\section*{Exchange oscillations of a singlet--triplet qubit in a random gradient}

\subsection*{Premises and conventions}

Two electrons occupy two silicon dots, one in each dot and each in a single orbital and valley state. The qubit is encoded in the states
\begin{equation}
|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad
|T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.
\label{eq:states}
\end{equation}
The premises are as follows.
\begin{enumerate}
\item The Hamiltonian is $J\,\mathbf S_1\cdot\mathbf S_2+E_1S_{1z}+E_2S_{2z}$, with dimensionless spin operators, a fixed exchange energy $J>0$, and Zeeman energies $E_1$, $E_2$ along a common axis $z$.
\item The gradient energy $\Delta=E_1-E_2$ is constant during a run. From run to run it is a Gaussian random variable with zero mean and standard deviation $s>0$.
\item Each run starts in $|S\rangle$ at $t=0$ and ends at time $t$ with an ideal measurement of the singlet. No other noise acts.
\end{enumerate}
$P_S(t)$ denotes the singlet probability averaged over $\Delta$. Two dimensionless quantities are used throughout:
\begin{equation}
r=\frac{J}{s},\qquad \tau=\frac{Jt}{\hbar}.
\label{eq:scaled}
\end{equation}

\subsection*{Statement}

The averaged probability splits into a constant and a decaying part, $P_S(t)=P_\infty+A(t)$, with the saturation value
\begin{equation}
P_\infty=\frac12+\sqrt{\frac{\pi}{8}}\;\frac{J}{s}\,
\exp\!\left(\frac{J^2}{2s^2}\right)\operatorname{erfc}\!\left(\frac{J}{\sqrt2\,s}\right).
\label{eq:sat}
\end{equation}
For $t\gg\hbar/J$ and $t\gg\hbar J/s^2$ the decaying part is
\begin{equation}
A(t)\simeq A_0(t)=\frac{\hbar^{3/2}}{2s\sqrt J\,t^{3/2}}\cos\!\left(\frac{Jt}{\hbar}+\frac{3\pi}{4}\right)
=\frac{r}{2\tau^{3/2}}\cos\!\left(\tau+\frac{3\pi}{4}\right).
\label{eq:osc}
\end{equation}
The error obeys, for every $t>0$,
\begin{equation}
|A-A_0|\le\frac{r}{2\tau^{3/2}}
\left[\frac{9\cdot2^{5/4}}{8\,\tau}+\frac{3r^2}{2\tau}+\frac{15\cdot2^{7/4}\,r^2}{8\,\tau^2}\right].
\label{eq:bound}
\end{equation}
In the weak-exchange regime $J\ll s$ the saturation value lies close to $1/2$:
\begin{equation}
\sqrt{\frac{\pi}{8}}\,r-\frac{r^2}{2}<P_\infty-\frac12<\sqrt{\frac{\pi}{8}}\,r .
\label{eq:weak}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: the two-level Hamiltonian.}
The total spin component $S_{1z}+S_{2z}$ commutes with the Hamiltonian, so the evolution stays in the span of $|S\rangle$ and $|T_0\rangle$, where this component is zero. The operator $\mathbf S_1\cdot\mathbf S_2$ has the value $-3/4$ in $|S\rangle$ and $1/4$ in $|T_0\rangle$. The Zeeman energy is $\Delta/2$ in $|{\uparrow\downarrow}\rangle$ and $-\Delta/2$ in $|{\downarrow\uparrow}\rangle$. By \eqref{eq:states} its diagonal elements in $|S\rangle$ and $|T_0\rangle$ vanish, and its off-diagonal element is $\Delta/2$. After subtraction of the common energy $-J/4$, which adds an overall phase, the Hamiltonian in the order $(|S\rangle,|T_0\rangle)$ is
\begin{equation}
H=\frac12\begin{pmatrix}-J&\Delta\\ \Delta&J\end{pmatrix},\qquad
H^2=\frac{\Omega^2}{4}\,\mathbf 1,\qquad \Omega=\sqrt{J^2+\Delta^2}.
\label{eq:ham}
\end{equation}

\paragraph{Step 2: one run.}
Because $H^2$ is a multiple of the unit matrix, the even and odd terms of the exponential series sum to
\begin{equation}
e^{-iHt/\hbar}=\cos\frac{\Omega t}{2\hbar}\,\mathbf 1-\frac{2iH}{\Omega}\sin\frac{\Omega t}{2\hbar}.
\end{equation}
The amplitude for remaining in $|S\rangle$ is therefore $\cos(\Omega t/2\hbar)+i(J/\Omega)\sin(\Omega t/2\hbar)$. Its squared modulus is
\begin{equation}
p_S(t,\Delta)=1-\frac{\Delta^2}{\Omega^2}\sin^2\frac{\Omega t}{2\hbar}
=1-\frac{\Delta^2}{2\Omega^2}+\frac{\Delta^2}{2\Omega^2}\cos\frac{\Omega t}{\hbar}.
\label{eq:single}
\end{equation}

\paragraph{Step 3: the average.}
Set $\Delta=Jx$. The Gaussian weight becomes $(r/\sqrt{2\pi})\,e^{-r^2x^2/2}\,dx$, and $\Omega t/\hbar=\tau\sqrt{1+x^2}$. With $x^2/(1+x^2)=1-1/(1+x^2)$ in the constant part, and because the integrands are even in $x$, the average of \eqref{eq:single} is $P_\infty+A$ with
\begin{align}
P_\infty&=\frac12+\frac12\,K,\qquad
K=\frac{r}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\frac{e^{-r^2x^2/2}}{1+x^2}\,dx,
\label{eq:K}\\
A&=\frac{r}{\sqrt{2\pi}}\int_0^\infty\frac{x^2}{1+x^2}\,e^{-r^2x^2/2}\cos\!\left(\tau\sqrt{1+x^2}\right)dx .
\label{eq:A}
\end{align}
Once \eqref{eq:bound} is proved, it shows that $A\to0$ as $t\to\infty$ at fixed $J$ and $s$, so $P_\infty$ is the saturation value.

\paragraph{Step 4: the saturation integral.}
Insert $1/(1+x^2)=\int_0^\infty e^{-\lambda(1+x^2)}d\lambda$ into $K$. The integrand is positive, so Tonelli's theorem allows the $x$ integral to be done first:
\begin{equation}
K=\frac{r}{\sqrt{2\pi}}\int_0^\infty e^{-\lambda}\sqrt{\frac{\pi}{\lambda+r^2/2}}\;d\lambda .
\end{equation}
The substitution $y^2=\lambda+r^2/2$, $d\lambda=2y\,dy$, gives
\begin{equation}
K=\sqrt2\,r\,e^{r^2/2}\int_{r/\sqrt2}^\infty e^{-y^2}dy
=\sqrt{\frac{\pi}{2}}\;r\,e^{r^2/2}\operatorname{erfc}\frac{r}{\sqrt2}.
\end{equation}
Half of this, added to $1/2$, is \eqref{eq:sat}.

\paragraph{Step 5: the weak-exchange bounds.}
For $y>0$, shifting the integration variable in the definition of erfc by $y$ gives
\begin{equation}
e^{y^2}\operatorname{erfc}y=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2-2yz}\,dz .
\end{equation}
For $z>0$ one has $1-2yz<e^{-2yz}<1$. Since $\int_0^\infty e^{-z^2}dz=\sqrt\pi/2$ and $\int_0^\infty ze^{-z^2}dz=1/2$, it follows that
\begin{equation}
1-\frac{2y}{\sqrt\pi}<e^{y^2}\operatorname{erfc}y<1 .
\end{equation}
Setting $y=r/\sqrt2$ and multiplying by $\sqrt{\pi/8}\,r$ yields \eqref{eq:weak}.

\paragraph{Step 6: the phase as integration variable.}
In \eqref{eq:A} put $\sqrt{1+x^2}=1+u$. Then $x^2=u(2+u)$ and $dx=(1+u)\,du/\sqrt{u(2+u)}$, so
\begin{equation}
A=\frac{r}{\sqrt{2\pi}}\,\operatorname{Re}\,e^{i\tau}\!\int_0^\infty\!\sqrt u\,f(u)\,e^{-r^2u^2/2}\,e^{-pu}\,du,
\label{eq:u}
\end{equation}
where
\begin{equation}
f(u)=\frac{\sqrt{2+u}}{1+u},\qquad p=r^2-i\tau .
\label{eq:f}
\end{equation}
Near $u=0$ the measure $dx$ contributes $u^{-1/2}$ and the oscillation weight $x^2/(1+x^2)$ contributes a factor proportional to $u$. Their product is the $\sqrt u$ in \eqref{eq:u}, which sets the decay exponent.

\paragraph{Step 7: rotation of the path.}
Let $u=|u|e^{i\theta}$ with $0\le\theta\le\pi/4$. There the integrand is analytic apart from the integrable branch point at $u=0$, and
\begin{equation}
\left|e^{-r^2u^2/2}\right|=e^{-r^2|u|^2\cos(2\theta)/2}\le1,\qquad
\left|e^{-pu}\right|=e^{-|u|(r^2\cos\theta+\tau\sin\theta)}\le e^{-r^2|u|/\sqrt2}.
\end{equation}
For $\operatorname{Re}u\ge0$ one has $|1+u|\ge1$, hence $|2+u|\le|1+u|+1\le2|1+u|$ and
\begin{equation}
|f(u)|\le\sqrt{\frac{2}{|1+u|}}\le\sqrt2 .
\end{equation}
The contribution of an arc of radius $\rho$ is thus at most $(\pi\rho/4)\sqrt{2\rho}\,e^{-r^2\rho/\sqrt2}$, which vanishes as $\rho\to\infty$. By Cauchy's theorem the path may be turned to the ray $u=ve^{i\pi/4}$, $v\ge0$. On this ray $u^2=iv^2$, and
\begin{equation}
\left|e^{-r^2u^2/2}\right|=1,\qquad \left|e^{-pu}\right|=e^{-qv},\qquad q=\frac{r^2+\tau}{\sqrt2}.
\label{eq:ray}
\end{equation}

\paragraph{Step 8: the leading term.}
Replace $f(u)\,e^{-r^2u^2/2}$ by its value $\sqrt2$ at $u=0$. The same arc estimate permits turning the path back to the positive axis. There, with principal branches and $\operatorname{Re}p=r^2>0$,
\begin{equation}
\int_0^\infty\sqrt u\,e^{-pu}\,du=\frac{\Gamma(3/2)}{p^{3/2}}=\frac{\sqrt\pi}{2\,p^{3/2}} .
\label{eq:gamma}
\end{equation}
The contribution to $A$ is
\begin{equation}
A_1=\frac r2\,\operatorname{Re}\frac{e^{i\tau}}{(r^2-i\tau)^{3/2}} .
\label{eq:A1}
\end{equation}
Setting $r^2$ to zero inside the power and using $(-i\tau)^{-3/2}=\tau^{-3/2}e^{3\pi i/4}$ turns $A_1$ into $A_0$ of \eqref{eq:osc}. The function $(\rho-i\tau)^{-3/2}$ of real $\rho\ge0$ has a derivative of modulus at most $\tfrac32\tau^{-5/2}$, so
\begin{equation}
|A_1-A_0|\le\frac r2\cdot\frac{3r^2}{2\,\tau^{5/2}} .
\label{eq:err1}
\end{equation}

\paragraph{Step 9: the remainder.}
Differentiation of \eqref{eq:f} gives
\begin{equation}
f'(u)=-\frac{3+u}{2\sqrt{2+u}\,(1+u)^2}.
\end{equation}
For $\operatorname{Re}u\ge0$, use $|3+u|\le|2+u|+1$ together with $2\le|2+u|\le2|1+u|$ and $|1+u|\ge1$:
\begin{equation}
|f'(u)|\le\frac{1}{2|1+u|^2}\left(\sqrt{|2+u|}+\frac{1}{\sqrt{|2+u|}}\right)
\le\frac12\left(\sqrt2+\frac1{\sqrt2}\right)=\frac{3}{2\sqrt2}.
\end{equation}
Integrating $f'$ from $0$ to $u$ along the ray gives $|f(u)-\sqrt2|\le3v/(2\sqrt2)$. On the ray also $|e^{-ir^2v^2/2}-1|\le r^2v^2/2$. Writing
\begin{equation}
f\,e^{-r^2u^2/2}-\sqrt2=\left(f-\sqrt2\right)e^{-r^2u^2/2}+\sqrt2\left(e^{-r^2u^2/2}-1\right)
\end{equation}
and using \eqref{eq:ray}, one obtains
\begin{align}
|A-A_1|&\le\frac{r}{\sqrt{2\pi}}\int_0^\infty\sqrt v\left(\frac{3v}{2\sqrt2}+\frac{r^2v^2}{\sqrt2}\right)e^{-qv}\,dv
\nonumber\\
&=\frac r2\left(\frac{9}{8\,q^{5/2}}+\frac{15\,r^2}{8\,q^{7/2}}\right).
\label{eq:err2}
\end{align}
The integral follows from $\Gamma(5/2)=3\sqrt\pi/4$ and $\Gamma(7/2)=15\sqrt\pi/8$. Since $q\ge\tau/\sqrt2$, one has $q^{-5/2}\le2^{5/4}\tau^{-5/2}$ and $q^{-7/2}\le2^{7/4}\tau^{-7/2}$. The sum of \eqref{eq:err1} and \eqref{eq:err2} is then \eqref{eq:bound}.

The bracket in \eqref{eq:bound} is small when $\tau\gg1$ and $\tau\gg r^2$, because $r^2/\tau^2$ is the product of $r^2/\tau$ and $1/\tau$. In terms of time these conditions are $t\gg\hbar/J$ and $t\gg\hbar J/s^2$, which completes the proof. $\square$

\subsection*{Consequences for weak exchange}

The two time scales are related by $\hbar J/s^2=r^2\,\hbar/J$. For $J\ll s$ the condition $t\gg\hbar/J$ therefore implies the other one.

Both the offset $P_\infty-\tfrac12$ and the oscillation envelope $r/(2\tau^{3/2})$ are proportional to $r$ to leading order. By \eqref{eq:weak} their ratio at fixed $\tau$ has the limit
\begin{equation}
\lim_{r\to0}\frac{r/(2\tau^{3/2})}{P_\infty-1/2}=\sqrt{\frac2\pi}\;\tau^{-3/2},
\label{eq:ratio}
\end{equation}
which does not depend on $s$. A wider gradient distribution lowers the offset and the late oscillation by the same factor in this limit.

\subsection*{Numerical illustration}

Take a model silicon double dot with an assumed exchange frequency $J/(2\pi\hbar)$ of 0.1 MHz and an assumed gradient deviation $s/(2\pi\hbar)$ of 1 MHz. Then $J/s$ is 0.100, and the two time scales are $\hbar/J$ = 1.59 $\mu$s and $\hbar J/s^2$ = 0.0159 $\mu$s.

Equation \eqref{eq:sat} gives $P_\infty$ = 0.5580. The offset from $1/2$ is 0.0580, between the bounds 0.05767 and 0.06267 of \eqref{eq:weak}.

The cosine in \eqref{eq:osc} equals 1 at $\tau=2\pi n-3\pi/4$ with integer $n\ge1$. For $n$ = 3 this is $\tau$ = 16.5, or $t$ = 26.2 $\mu$s. The results at this time are:
\begin{itemize}
\item the asymptotic formula \eqref{eq:osc} gives $A_0$ = 7.46 × 10⁻⁴;
\item numerical integration of \eqref{eq:A} gives $A$ = 7.39 × 10⁻⁴;
\item the difference $|A-A_0|$ is 7.04 × 10⁻⁶, below the bound 1.22 × 10⁻⁴ from \eqref{eq:bound}.
\end{itemize}
The averaged singlet probability at this crest is $P_\infty+A$ = 0.5587. These values belong to the model with its assumed $J$ and $s$.

The full decaying part $A$ is compared with its asymptotic form $A_0$ as a function of $\tau$, at fixed $J/s$ = 0.100. Both are multiplied by $2\tau^{3/2}/r$, which turns $A_0$ into a cosine of constant amplitude. At small $\tau$ the full oscillation lags behind this cosine and has a smaller amplitude; as $\tau$ grows, the two curves merge.

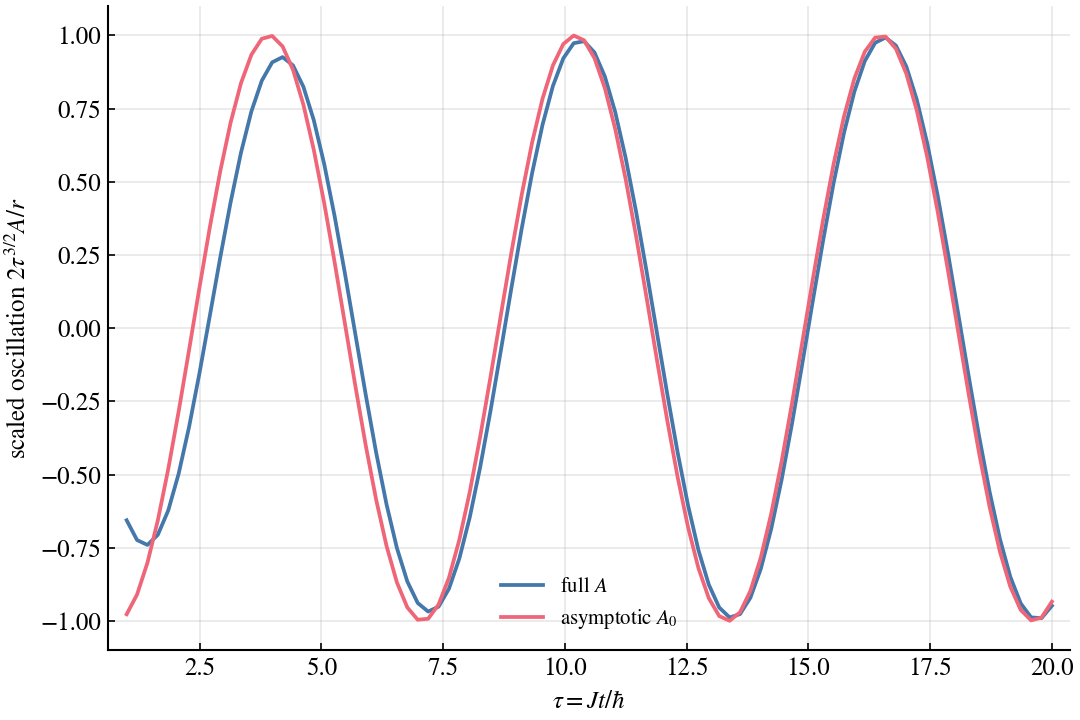

